Appendix: Supply-ramp triggering through the well capacitance

When a supply rises, an n-well has to be charged through its tie. The resulting voltage drop across the tie forward-biases any p+ region that is connected directly to the supply. This appendix derives the condition under which a linear supply ramp turns on that p+ region as the emitter of the parasitic pnp transistor. It also gives the critical ramp rate, the time of turn-on and the charge delivered by the emitter.

1. Circuit, conventions and premises

The n-well is the base of the pnp transistor, the p+ region is its emitter, and the p-type substrate is its collector. All potentials are measured from the grounded substrate. The supply potential is v_s(t), the well potential is v_w(t), and a prime denotes a time derivative. The premises are as follows.

(a) The well is an equipotential, joined to the supply by a tie of constant resistance R > 0.

(b) The well has a constant capacitance C > 0 to the substrate. The substrate is at zero potential everywhere.

(c) The emitter is at the supply potential. The emitter-base voltage is therefore

u = v_s − v_w, (1)

and positive u is forward bias.

(d) The emitter follows an ideal threshold law with a turn-on voltage V_on > 0. Let i_B be the emitter current minus the collector current, counted positive when it charges the well. Then i_B = 0 for u < V_on. At u = V_on any finite i_B ≥ 0 is allowed, and u does not exceed V_on.

(e) Apart from the tie, the capacitance and the emitter, nothing carries current to or from the well. Junction leakage and the emitter-base capacitance are thus set to zero.

(f) The supply and the well start at zero potential. The supply follows

v_s = rt for 0 ≤ t ≤ T, v_s = V₀ for t > T, with T = V₀/r, (2)

where r > 0 is the ramp rate and V₀ > 0 is the final height.

The emitter is said to turn on if i_B is positive during a time interval of nonzero length.

2. Equation for the emitter-base voltage

The tie carries the current u/R from the supply into the well. Kirchhoff's current law at the well gives

C v_w′ = u/R + i_B. (3)

By (1), v_w′ = v_s′ − u′. Inserting this into (3), dividing by C and writing τ = RC gives

u′ + u/τ = v_s′ − i_B/C. (4)

The slope of the supply drives u upward. The tie current and the emitter current both charge the well and so reduce u.

3. Solution with a blocked emitter

Let u_b be the solution of (4) with i_B = 0 at all times. Multiplying the equation by exp(t/τ) turns its left side into a total derivative:

[u_b exp(t/τ)]′ = v_s′ exp(t/τ).

Since u_b(0) = 0, integration from 0 to t gives

u_b(t) = ∫₀ᵗ v_s′(s) exp[−(t − s)/τ] ds. (5)

During the ramp v_s′ = r. The integral is then elementary:

u_b(t) = rτ[1 − exp(−t/τ)], 0 ≤ t ≤ T. (6)

Its derivative is r exp(−t/τ), which is positive, so u_b rises throughout the ramp. After the ramp v_s′ = 0, and (4) gives

u_b(t) = u_p exp[−(t − T)/τ], t ≥ T, (7)

where u_p = u_b(T). The blocked voltage therefore has its single maximum at the end of the ramp. With T = V₀/r the maximum is

u_p = rRC[1 − exp(−V₀/(rRC))]. (8)

4. Turn-on criterion

The emitter turns on if and only if u_p > V_on, that is,

rRC[1 − exp(−V₀/(rRC))] > V_on. (9)

Both directions have to be shown, because (8) was obtained with the emitter current set to zero.

Suppose first that u_p > V_on. If i_B were zero throughout, u would equal u_b and would exceed V_on near t = T. This contradicts premise (d). The emitter must therefore conduct. Section 8 constructs the conducting solution and shows that the conduction lasts for a nonzero interval.

Suppose next that u_p ≤ V_on. Let d = u_b − u. Subtracting (4) from the same equation with i_B = 0 gives

d′ + d/τ = i_B/C ≥ 0, d(0) = 0.

The integrating factor used above shows that d exp(t/τ) cannot decrease, so d ≥ 0 and u ≤ u_b. Except possibly at the single instant t = T, u_b is below V_on. Hence u is also below V_on, and i_B = 0. A finite current at one instant carries no charge and does not meet the definition of turn-on. This proves (9).

The criterion concerns the pnp emitter. It does not by itself establish regenerative latch-up. With the substrate held at zero potential, an npn transistor that has the substrate as its base and a grounded emitter has zero base-emitter voltage in this model.

5. Two necessary conditions and the step limit

Define the ratio of ramp duration to well time constant,

x = T/τ = V₀/(rRC). (10)

Equation (8) becomes

u_p = V₀ g(x), g(x) = [1 − exp(−x)]/x. (11)

For x > 0 the inequalities 1 − exp(−x) < x and 1 − exp(−x) < 1 hold. The first gives u_p < V₀, and the second gives u_p < rRC. Turn-on therefore requires both

V₀ > V_on and rRC > V_on. (12)

These two conditions together are not sufficient. For V₀ = rRC = (6/5)V_on one has x = 1, and (8) gives u_p = 0.759 V_on, which is below V_on.

A step is the limit r → ∞ at fixed V₀. Then x → 0. Since [1 − exp(−x)]/x → 1, it follows that

u_p → V₀. (13)

The same value follows directly from the circuit. With a blocked emitter the finite tie current cannot change the capacitor voltage instantaneously, so the whole step appears across the emitter-base junction. Even for a step, V₀ > V_on is therefore necessary. For a step it is also sufficient.

6. Critical ramp rate

Let a = V_on/V₀. By (11), criterion (9) is equivalent to g(x) > a. The function g has the representation

g(x) = ∫₀¹ exp(−xs) ds. (14)

For every s > 0 the integrand falls as x increases, so g is strictly decreasing. It tends to 1 as x → 0 and to 0 as x → ∞. For 0 < a < 1 there is consequently one positive solution x_c of g(x_c) = a, and turn-on is equivalent to x < x_c. For a ≥ 1 no ramp rate turns the emitter on.

To find x_c, write g(x_c) = a as

exp(−x_c) = 1 − a x_c.

Set x_c = y + 1/a. The right side becomes −ay, and multiplication by −exp(y)/a gives

y exp(y) = −(1/a) exp(−1/a). (15)

One solution is y = −1/a. It corresponds to x = 0, which was introduced when g(x) = a was multiplied by x. The other real solution lies above −1 and is given by the principal branch W₀ of the Lambert function, defined by W₀(q) exp[W₀(q)] = q with W₀(q) ≥ −1. Therefore

x_c = 1/a + W₀[−(1/a) exp(−1/a)]. (16)

Since x = V₀/(rRC) falls as r rises, the condition x < x_c is equivalent to r > r_c with

r_c = V₀/(RC x_c). (17)

The equation for x_c also gives a x_c = 1 − exp(−x_c). Substitution into (17) yields

r_c = (V_on/RC)/[1 − exp(−x_c)]. (18)

The critical rate thus exceeds V_on/(RC) by the relative amount 1/[exp(x_c) − 1].

The rate and the tie resistance enter (9) through their product. For fixed r, C and V₀ the emitter therefore turns on if R exceeds

R_c = V₀/(rC x_c). (19)

7. Supply waveforms with a limited slope

The linear ramp also bounds the response to other rising waveforms. Let v_s be continuous and piecewise differentiable, start at zero, never exceed V₀, and satisfy 0 ≤ v_s′ ≤ r wherever the derivative exists. The other premises remain unchanged. Then the blocked voltage never exceeds the value u_p of (8).

For the proof, fix a time t and write w(s) = exp[−(t − s)/τ], which increases with s. If t ≤ T = V₀/r, equation (5) gives

u_b(t) ≤ r ∫₀ᵗ w(s) ds = rτ[1 − exp(−t/τ)] ≤ u_p.

If t > T, let s₀ = t − T. Splitting the integral in (5) at s₀, and adding and subtracting r in the later part, gives

u_b(t) = r ∫ w ds − ∫ (r − v_s′) w ds + ∫ v_s′ w ds,

where the first two integrals run from s₀ to t and the third runs from 0 to s₀. The first term equals rτ[1 − exp(−T/τ)] = u_p. In the second integral w ≥ w(s₀), and in the third w ≤ w(s₀). Because r − v_s′ and v_s′ are nonnegative,

u_b(t) ≤ u_p + w(s₀)[v_s(t) − rT]. (20)

Here the bracket collects the integral of v_s′ over both parts, which is v_s(t), and the integral of r over the later part, which is rT. Since rT = V₀ and v_s(t) ≤ V₀, the bracket is not positive. This proves the bound.

It follows that a well which satisfies u_p ≤ V_on for the linear ramp also satisfies u_b ≤ V_on for every waveform in this class.

8. Turn-on time and emitter charge

Return to the linear ramp and let (9) hold. The blocked solution applies until u reaches V_on. Setting (6) equal to V_on and solving for t gives

t_on = −RC ln[1 − V_on/(rRC)]. (21)

The logarithm is defined because (12) ensures rRC > V_on. Since u_b increases during the ramp and exceeds V_on at its end, t_on < T.

From t_on until T the emitter holds u at V_on. Then u′ = 0 and v_s′ = r, and (4) gives

i_B = rC − V_on/R. (22)

This current is positive, again because rRC > V_on. It flows during the nonzero interval T − t_on, which completes the proof in Section 4.

At t = T the supply slope drops to zero. If u stayed at V_on, equation (4) would require i_B = −V_on/R, which premise (d) forbids. The emitter therefore stops conducting, and u decays as V_on exp[−(t − T)/τ]. The charge supplied to the well by the emitter is

Q_B = (rC − V_on/R)(T − t_on). (23)

Charge conservation provides a check. By (4) with i_B = 0, the tie current before turn-on is u/R = C(r − u′), so the tie delivers C(r t_on − V_on) in that stage. It delivers V_on(T − t_on)/R while the emitter conducts. During the final decay it delivers

(V_on/R) ∫₀^∞ exp(−s/τ) ds = CV_on.

The sum of these three contributions and Q_B is C r t_on + Cr(T − t_on) = CV₀. This is the charge that brings the well from zero to V₀.

In the step limit t_on approaches V_on/r to leading order in 1/r, and (23) gives Q_B → C(V₀ − V_on). The emitter then supplies the charge for the part of the step above V_on, and the tie supplies the remaining CV_on.

9. Numerical illustration: a smart-power well

Consider a model well on a supply of final height V₀ = 24 V with a tie resistance R = 1 kΩ. The assumed well capacitance is C = 100 pF, and the assumed turn-on voltage is V_on = 0.7 V. The supply rises linearly at r = 0.02 V/ns. The results below belong to this model.

The well time constant is RC = 100 ns, and the ramp lasts T = 1200 ns. Their ratio is x = 12. The product rRC is 2 V, and equation (8) gives

u_p = 2.00 V.

This exceeds V_on, so the pnp emitter turns on. By (21), it does so at t_on = 43.1 ns, when the supply has reached 0.862 V.

For the critical rate, a = V_on/V₀ = 0.0292. Equation (16) gives x_c = 34.3, and equation (17) gives

r_c = 0.00700 V/ns.

The relative excess of r_c over V_on/(RC) is 1.3 × 10⁻¹⁵. At the stated ramp rate, equation (19) puts the critical tie resistance at R_c = 0.350 kΩ. The tie of 1 kΩ lies above this value, in agreement with the turn-on found from u_p.

The plot below shows the peak blocked voltage u_p from (8) against the ramp rate, with V₀ = 24 V, R = 1 kΩ and C = 100 pF held fixed. For slow ramps u_p follows rRC, and it crosses V_on at r_c while still on this line. For fast ramps it bends away from rRC and approaches the step limit V₀.

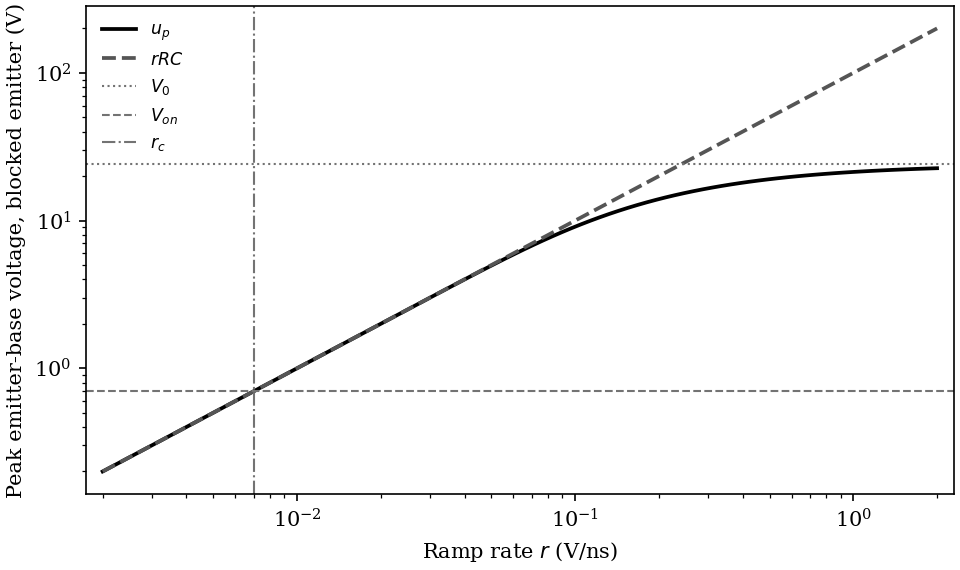

While the emitter conducts, equation (22) gives i_B = 1.30 mA. The corresponding charge from (23) is Q_B = 1.50 nC, out of a total well charge CV₀ = 2.40 nC.